Margin comments on the heat capacity of the two-dimensional electron gas: what constant density of states does

At "C = Dk²T[2Li₂(1 − e^(−u)) − u²/(e^u − 1)]".
C is the heat capacity per area at constant sheet density n. The electrons do not interact, occupy one subband, and have energy ε ≥ 0 measured from its bottom. D is the density of states per area and energy, with spin included, and is taken as constant up to infinite energy. The symbol k is Boltzmann's constant, and T is the electron temperature. The energy in u = E₀/kT is E₀ = n/D, the Fermi energy at zero temperature, and not the chemical potential μ = ηkT. At constant n, E₀ is fixed and u varies as 1/T.

At "n = DkT ln(1 + e^η)".
Here the assumption enters for the first time. With f = 1/(e^(x−η) + 1) and x = ε/kT, constant D leaves the elementary integral ∫₀^∞ f dx = ln(1 + e^η). Hence u = ln(1 + e^η), which inverts to e^η = e^u − 1.

At "by Landen's identity".
Define F_j(η) = (1/Γ(j+1)) ∫₀^∞ x^j f dx. The energy per area is U = D(kT)²F₁, where the assumption enters a second time. Since F₁ = −Li₂(−e^η) = −Li₂(1 − e^u), Landen's identity gives

F₁ = u²/2 + Li₂(1 − e^(−u)),
U = n²/(2D) + D(kT)² Li₂(1 − e^(−u)).

The first term of U does not depend on T. In the second, d Li₂(1 − e^(−u))/du = u/(e^u − 1) and du/dT = −u/T, which yields the stated C. It tends to (π²/3)Dk²T for u → ∞ and to nk for u → 0.

At "equal to that of a Bose gas".
Take bosons with the same D and n and with fugacity z. Then n = −DkT ln(1 − z), so z = 1 − e^(−u), and their energy is D(kT)² Li₂(z). The two energies differ by the constant n²/(2D), so the heat capacities agree. This is May's equivalence.

At "constant D", now dropped.
Let q be the in-plane wave number, m the mass at the subband bottom and E_g the gap. An assumed symmetric two-band dispersion is

ε = √(E_g²/4 + E_g ħ²q²/2m) − E_g/2.

Squaring gives ε(1 + αε) = ħ²q²/2m with α = 1/E_g. With two spins and one valley, q²/2π states per area lie below ε. Their derivative is D(1 + 2αε), with D = m/(πħ²). The former D is thus the value at the subband bottom.

At "but μ moves too".
It does, yet its shift is not needed at first order. The free energy per area is Ω(μ) + μn, where Ω is the grand potential per area, and it is stationary in μ because ∂Ω/∂μ = −n. Its first-order change at fixed n is therefore the change of Ω at fixed μ:

δF = −kT ∫₀^∞ 2αDε ln(1 + e^(η−x)) dε = −2αD(kT)³ F₂(η).

The last step is an integration by parts. The argument η is the unperturbed one, so F₂ becomes a function of u, namely G(u) = −Li₃(1 − e^u).

At "hence the correction to C".
From δC = −T ∂²δF/∂T² at constant n,

δC = 2αDk³T² [6G − 4uG′ + u²G″].

With s = 1 − e^(−u), the derivatives are G′ = F₁/s and G″ = (u − F₁e^(−u))/s². Two limits show what the bracket means. For u → 0 it tends to 2u, so δC → 4αkT·nk. For u → ∞ it approaches π²u/3, so δC → (π²/3)Dk²T·2αE₀: the degenerate gas sees the density of states at E₀ instead of at the subband bottom.

At "does the equivalence survive?"
Give the bosons the same density of states D(1 + 2αε) and the same n. The same stationarity argument replaces G by G_B = Li₃(1 − e^(−u)). Landen's identity for the trilogarithm then gives

G − G_B = u³/6 + π²u/6 − ζ(3) + Li₃(e^(−u)) + ½u² ln(1 − e^(−u)).

The cubic term again contributes a constant to the free energy, but the other terms do not cancel. Putting the difference into the bracket gives

C_Fermi − C_Bose = 2αDk³T² K(u),
K = π²u/3 − 6ζ(3) + 6Li₃(e^(−u)) + 4uLi₂(e^(−u)) − u² ln(1 − e^(−u)) − u⁴e^u/[2(e^u − 1)²].

For large u, K approaches π²u/3 − 6ζ(3), which grows with u. The equivalence is thus lost at first order in α.

At "AlGaN/GaN channel, hot electrons".
Take n = 10¹³ cm⁻² and T = 1000 K. The mass is assumed to be m = 0.2 free-electron masses, and the lattice is assumed to be at 300 K, the temperature of the compiled GaN gap E_g = 3.44 eV (Wing 2021). The model then has:

α = 0.291 eV⁻¹
E₀ = 0.120 eV
u = 1.39
αkT = 0.0251

For constant D, C = 0.949 nk. The first correction is δC = +0.102 nk, or 10.8 percent of that value. The bosons with the same density of states receive +0.0982 nk. The split between the two gases is 0.00420 nk, less than a tenth of the correction itself: at this u, dropping the assumption changes the heat capacity more than it separates fermions from bosons.

At which u does the first-order correction tell fermions from bosons? Plotted against u is δC/(2αDk³T²) for both gases with the same density of states and the same n; in this form no material parameter has to be fixed. The curves nearly coincide up to the channel's u = 1.39, marked by the vertical line, and then part: the fermion curve keeps rising, while the boson curve levels off.

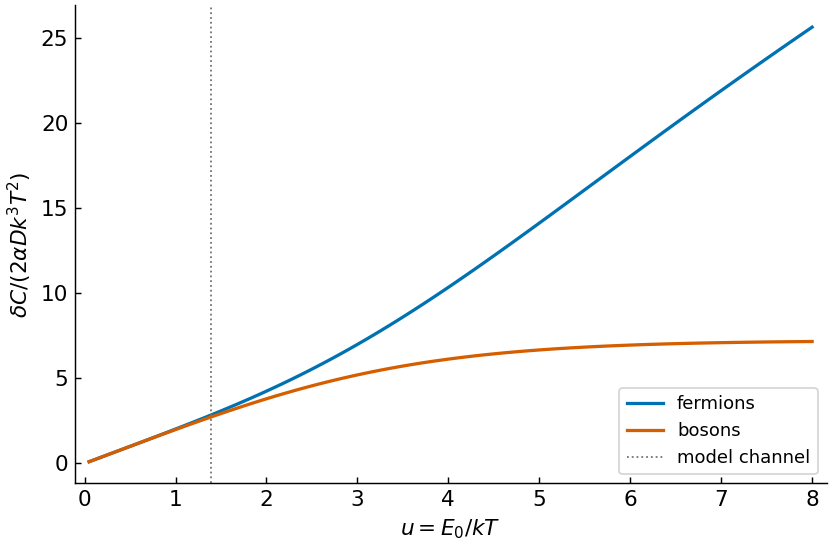

At "is first order enough here?"
Keep the whole density of states D(1 + 2αε) and define

M_j = ∫₀^∞ (1 + 2αkTx) x^j f(1 − f) dx.

At fixed ε, ∂f/∂T = f(1 − f)(x/T + dη/dT). Constant n requires M₁/T + M₀ dη/dT = 0, and the energy derivative becomes

C = Dk²T[M₂ − M₁²/M₀].

Here η solves F₀(η) + 2αkT F₁(η) = u. In the model channel the resulting increase over constant D is 0.0925 nk, or 9.74 percent. The first-order term therefore has the right sign and overestimates the increase. Both figures belong to the assumed mass, dispersion and single subband.